\section{Lateral reach of injected interstitials in a thin silicon film}

\subsection{Model and result}

Let a silicon film occupy $0<z<h$ and extend without limit in the lateral directions $x$ and $y$. Denote by $C=C_I-C_I^{*}$ the excess of the self-interstitial concentration over its equilibrium value. The model has a diffusivity $D_I$ that is constant in the film, no sources or sinks in the interior, a steady state, and no dependence on $y$. Then
\begin{equation}
\frac{\partial^2 C}{\partial x^2}+\frac{\partial^2 C}{\partial z^2}=0 .
\label{eq:laplace}
\end{equation}
Outside the injecting region the upper face $z=0$ reflects interstitials, and the buried-oxide face $z=h$ removes them at a rate $vC$ per unit area, with a recombination velocity $v>0$:
\begin{equation}
\left.\frac{\partial C}{\partial z}\right|_{z=0}=0,\qquad
-D_I\left.\frac{\partial C}{\partial z}\right|_{z=h}=v\,C(x,h).
\label{eq:bc}
\end{equation}
The dimensionless loss parameter is $\beta=vh/D_I$.

The result to be derived is that, far from the injecting region, $C$ is proportional to $\cos(k_0z)\,e^{-k_0x}$, where $k_0$ is the smallest positive root of
\begin{equation}
k\tan(kh)=\frac{v}{D_I}.
\label{eq:disp}
\end{equation}
The lateral decay length is $L=1/k_0$, and for $\beta\ll1$
\begin{equation}
L\simeq L_0=\sqrt{\frac{D_Ih}{v}} .
\label{eq:thin}
\end{equation}

\subsection{First derivation: projection on depth modes}

Let the injecting region lie in $x<0$. It fixes a profile $C(0,z)=f(z)$ at the section $x=0$, where $f$ is square-integrable, non-negative and not zero almost everywhere. For $x>0$, equations \eqref{eq:laplace} and \eqref{eq:bc} hold, and $C$ is bounded as $x\to\infty$.

\paragraph{Depth modes.} Consider $Z''=-\lambda Z$ with $Z'(0)=0$ and $D_IZ'(h)=-vZ(h)$. Multiplication by $Z$ and integration by parts give
\begin{equation}
\lambda\int_0^h Z^2\,dz=\int_0^h (Z')^2\,dz+\frac{v}{D_I}Z(h)^2>0 .
\end{equation}
The right side could vanish only for a constant $Z$ with $Z(h)=0$, which is the zero function. Hence $\lambda=k^2$ with $k>0$. The condition at $z=0$ selects $Z=\cos(kz)$, and the condition at $z=h$ becomes $D_Ik\sin(kh)=v\cos(kh)$, which is \eqref{eq:disp}.

With $q=kh$ this reads $q\tan q=\beta$. On each interval $n\pi<q<n\pi+\pi/2$, $n=0,1,2,\dots$, the left side rises from zero to infinity, so there is one root $q_n=k_nh$. On the remaining intervals $\tan q$ is negative and there is none. In particular $0<q_0<\pi/2$.

\paragraph{Lateral decay.} Define the projections
\begin{equation}
c_n(x)=\int_0^h C(x,z)\cos(k_nz)\,dz .
\end{equation}
Equation \eqref{eq:laplace} and two integrations by parts, with $Z_n=\cos(k_nz)$, give
\begin{equation}
c_n''=-\left[\frac{\partial C}{\partial z}Z_n-CZ_n'\right]_0^h+k_n^2c_n=k_n^2c_n .
\end{equation}
The bracket vanishes at $z=0$ because both derivatives vanish there. It vanishes at $z=h$ because $C$ and $Z_n$ obey the same linear condition. Boundedness excludes the growing exponential, so $c_n(x)=c_n(0)e^{-k_nx}$.

The depth problem is a regular Sturm--Liouville problem, so its modes are orthogonal and complete. Their norms are
\begin{equation}
N_n=\int_0^h\cos^2(k_nz)\,dz=\frac h2\left(1+\frac{\sin q_n\cos q_n}{q_n}\right),
\label{eq:norm}
\end{equation}
and therefore
\begin{equation}
C(x,z)=\sum_{n=0}^{\infty}\frac{c_n(0)}{N_n}\cos(k_nz)\,e^{-k_nx}.
\label{eq:modes}
\end{equation}

\paragraph{The slowest term survives.} Since $q_0<\pi/2$, the function $\cos(k_0z)$ is positive throughout the film, and hence $c_0(0)>0$. Since $\tan q_n>0$, equation \eqref{eq:norm} gives $N_n>h/2$. The Schwarz inequality then bounds every coefficient $|c_n(0)|/N_n$ by the same constant, $\sqrt{2/h}\,\bigl(\int_0^hf^2dz\bigr)^{1/2}$. For $n\ge1$ one has $k_n-k_0>(n-\tfrac12)\pi/h$. After multiplication of \eqref{eq:modes} by $e^{k_0x}$, the terms with $n\ge1$ are thus bounded by a geometric series that vanishes as $x\to\infty$. The decay length is $L=1/k_0$.

\paragraph{Weak recombination.} From $q_0\tan q_0=\beta$ follows $L_0^2=h^2/\beta=h^2\cot q_0/q_0$, so that
\begin{equation}
L^2=L_0^2+g(q_0)h^2,\qquad g(q)=\frac{1-q\cot q}{q^2}.
\label{eq:exact}
\end{equation}
The partial-fraction expansion of the cotangent gives
\begin{equation}
g(q)=\sum_{m=1}^{\infty}\frac{2}{m^2\pi^2-q^2},
\end{equation}
which increases from $g(0)=1/3$ to $g(\pi/2)=4/\pi^2$. Consequently
\begin{equation}
\frac{D_Ih}{v}+\frac{h^2}{3}<L^2<\frac{D_Ih}{v}+\frac{4h^2}{\pi^2}.
\label{eq:bounds}
\end{equation}
Division by $L_0^2$ gives $L/L_0=\sqrt{1+g(q_0)\beta}$, which tends to 1 as $\beta\to0$. This proves \eqref{eq:thin}. Because $\sqrt{1+s}<1+s/2$ for $s>0$, the relative excess $L/L_0-1$ is positive and smaller than $2\beta/\pi^2$.

\subsection{Second derivation: line injection and the poles of its response}

Now let the film have the same faces for all $x$, and let interstitials enter through the line $x=0$ of the upper face, at a rate $J$ per unit length of the line. The condition at $z=0$ is then
\begin{equation}
-D_I\left.\frac{\partial C}{\partial z}\right|_{z=0}=J\,\delta(x),
\end{equation}
while \eqref{eq:laplace} and the condition at $z=h$ remain.

\paragraph{Transform.} With the convention $\tilde C(p,z)=\int_{-\infty}^{\infty}C(x,z)e^{-ipx}dx$, equation \eqref{eq:laplace} becomes $\partial^2\tilde C/\partial z^2=p^2\tilde C$. The solution that satisfies both face conditions is
\begin{equation}
\tilde C(p,z)=\frac{J}{D_Ip}\,
\frac{D_Ip\cosh[p(h-z)]+v\sinh[p(h-z)]}{D_Ip\sinh(ph)+v\cosh(ph)} .
\label{eq:transform}
\end{equation}
At $p=0$ it is finite. At $z=h$ and $p=0$ it equals $J/v$, which states that the total loss $v\int C(x,h)\,dx$ balances the injection $J$.

\paragraph{Position of the poles.} Put $w=ph$. The poles are the zeros of
\begin{equation}
\Phi(w)=w\sinh w+\beta\cosh w .
\end{equation}
At a zero $\cosh w\neq0$, so $w\tanh w=-\beta$. Write $w=a+ib$ with real $a$ and $b$, and use
\begin{equation}
\tanh(a+ib)=\frac{\sinh 2a+i\sin 2b}{\cosh 2a+\cos 2b}.
\end{equation}
The imaginary part of $w\tanh w$ must vanish, which requires $a\sin2b+b\sinh2a=0$. If $a$ and $b$ were both nonzero, division by $2ab$ would give
\begin{equation}
\frac{\sin 2b}{2b}+\frac{\sinh 2a}{2a}=0 .
\end{equation}
This is impossible, because the first term exceeds $-1$ and the second exceeds 1. If $b=0$, then $w\tanh w\ge0$, which cannot equal $-\beta$. Hence $a=0$, and every pole has the form $p=ik$ with real $k$. Insertion gives $-D_Ik\sin(kh)+v\cos(kh)=0$, again \eqref{eq:disp}.

\paragraph{Inversion.} For $x>0$, close the inversion integral in the upper half-plane by rectangles with $|\mathrm{Re}\,w|\le N\pi$ and $0\le\mathrm{Im}\,w\le N\pi$, $N$ an integer. On the top side $|\Phi|\ge\beta\cosh a$, so $\tilde C$ is bounded independently of $N$ and the factor $e^{-N\pi x/h}$ removes the contribution as $N\to\infty$. On the vertical sides $|\Phi|\ge|w|\sinh|a|-\beta\cosh a$, so $\tilde C$ is of order $1/N$, while the integral of $|e^{ipx}|$ along a side is at most $1/x$. These contributions vanish too.

At $p=ik_n$ the derivative of the denominator in \eqref{eq:transform} is
\begin{equation}
\frac{iD_I\,(q_n+\sin q_n\cos q_n)}{\cos q_n},
\end{equation}
where $q_n=k_nh$ and $v$ has been eliminated by \eqref{eq:disp}. It is nonzero, so the poles are simple. The numerator, including the prefactor, is $J\cos(k_nz)/\cos q_n$. The sum of residues is therefore
\begin{equation}
C(x,z)=\frac{J}{D_I}\sum_{n=0}^{\infty}
\frac{\cos(k_nz)\,e^{-k_nx}}{q_n+\sin q_n\cos q_n},\qquad x>0 .
\label{eq:green}
\end{equation}
The pole nearest the real axis has the smallest $k_n$ and a nonzero residue. It sets the decay at large $x$, with $L=1/k_0$.

\paragraph{Weak recombination.} Set $w=\sqrt{\beta}\,u$. Then
\begin{equation}
\frac{\Phi}{\beta}=u^2\,\frac{\sinh(\sqrt\beta\,u)}{\sqrt\beta\,u}+\cosh(\sqrt\beta\,u)
\;\longrightarrow\;1+u^2\qquad(\beta\to0),
\end{equation}
uniformly for bounded $u$. By Hurwitz's theorem the zeros in any fixed disc $|u|<r$ with $r>1$ tend to $u=\pm i$. Thus $k_0h/\sqrt\beta\to1$, which is \eqref{eq:thin}.

\subsection{Values for the film}

Take $h=1.0\ \mu$m at $900\,^{\circ}$C. The assumed parameters of the model at this temperature are $D_I=10\ \mu\mathrm{m}^2/$s and $v=1.0\ \mu$m/s. They give $\beta=0.100$ and
\begin{equation}
L_0=3.162\ \mu\mathrm{m},\qquad L=3.215\ \mu\mathrm{m}.
\end{equation}
The second mode has the decay length $1/k_1=0.315\ \mu$m. For line injection, \eqref{eq:green} gives a ratio of the second term to the first of 0.0107 at $x=h$, $z=0$. Over a lateral distance of $10\ \mu$m the leading term falls by the factor 0.0446.

The dependence on the loss parameter follows from \eqref{eq:disp}; the second row is the film above.
\begin{center}
\begin{tabular}{cccc}
\hline
$\beta$ & $L/h$ & $L_0/h$ & $L/L_0$ \\
\hline
0.01 & 10.02 & 10.00 & 1.002 \\
0.100 & 3.215 & 3.162 & 1.017 \\
1 & 1.162 & 1.000 & 1.162 \\
10 & 0.6999 & 0.3162 & 2.213 \\
\hline
\end{tabular}
\end{center}
Since $q_0<\pi/2$, the reach $L$ stays above $2h/\pi$ for every finite $v$, whereas $L_0$ tends to zero as $v\to\infty$.

The full decay length and its weak-recombination form merge at small $\beta$ and part visibly as $\beta$ approaches 1; beyond that $L$ levels off towards $2h/\pi$, while $L_0$ keeps falling. The curves show $L/h$ from \eqref{eq:disp} and $L_0/h=\beta^{-1/2}$ against $\beta$, on which alone both ratios depend.

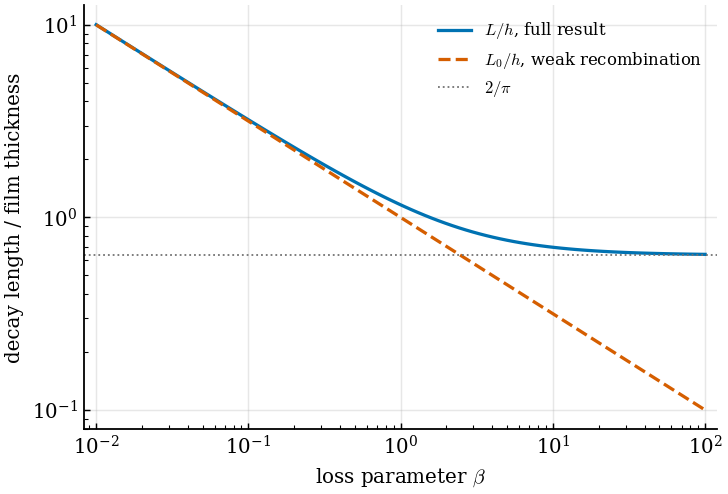

\subsection{What each route assumes}

Both routes assume a steady state, a constant $D_I$, no reactions of interstitials in the interior, uniformity along $y$, and a loss at the lower face that is linear in the excess concentration with constant $v$. Both use \eqref{eq:thin} as the limit $\beta\to0$ of \eqref{eq:disp}.

The first route imposes the face conditions for $x>0$ alone. The region $x<0$ may have other faces and any distribution of injection, provided that the profile at $x=0$ is square-integrable, non-negative and not zero almost everywhere. The route also requires $C$ to remain bounded at large $x$, and it relies on the completeness of the Sturm--Liouville modes. The amplitude of the slowest term depends on the profile, which must be supplied.

The second route assumes a specified source, a line on the upper face, and the same face properties on both sides of it. It requires a concentration that has a Fourier transform in $x$. It uses no completeness theorem: the exponents come from the zeros of $\Phi$, and the series comes from the residue theorem. In return for the specified source it fixes the amplitude in terms of $J$.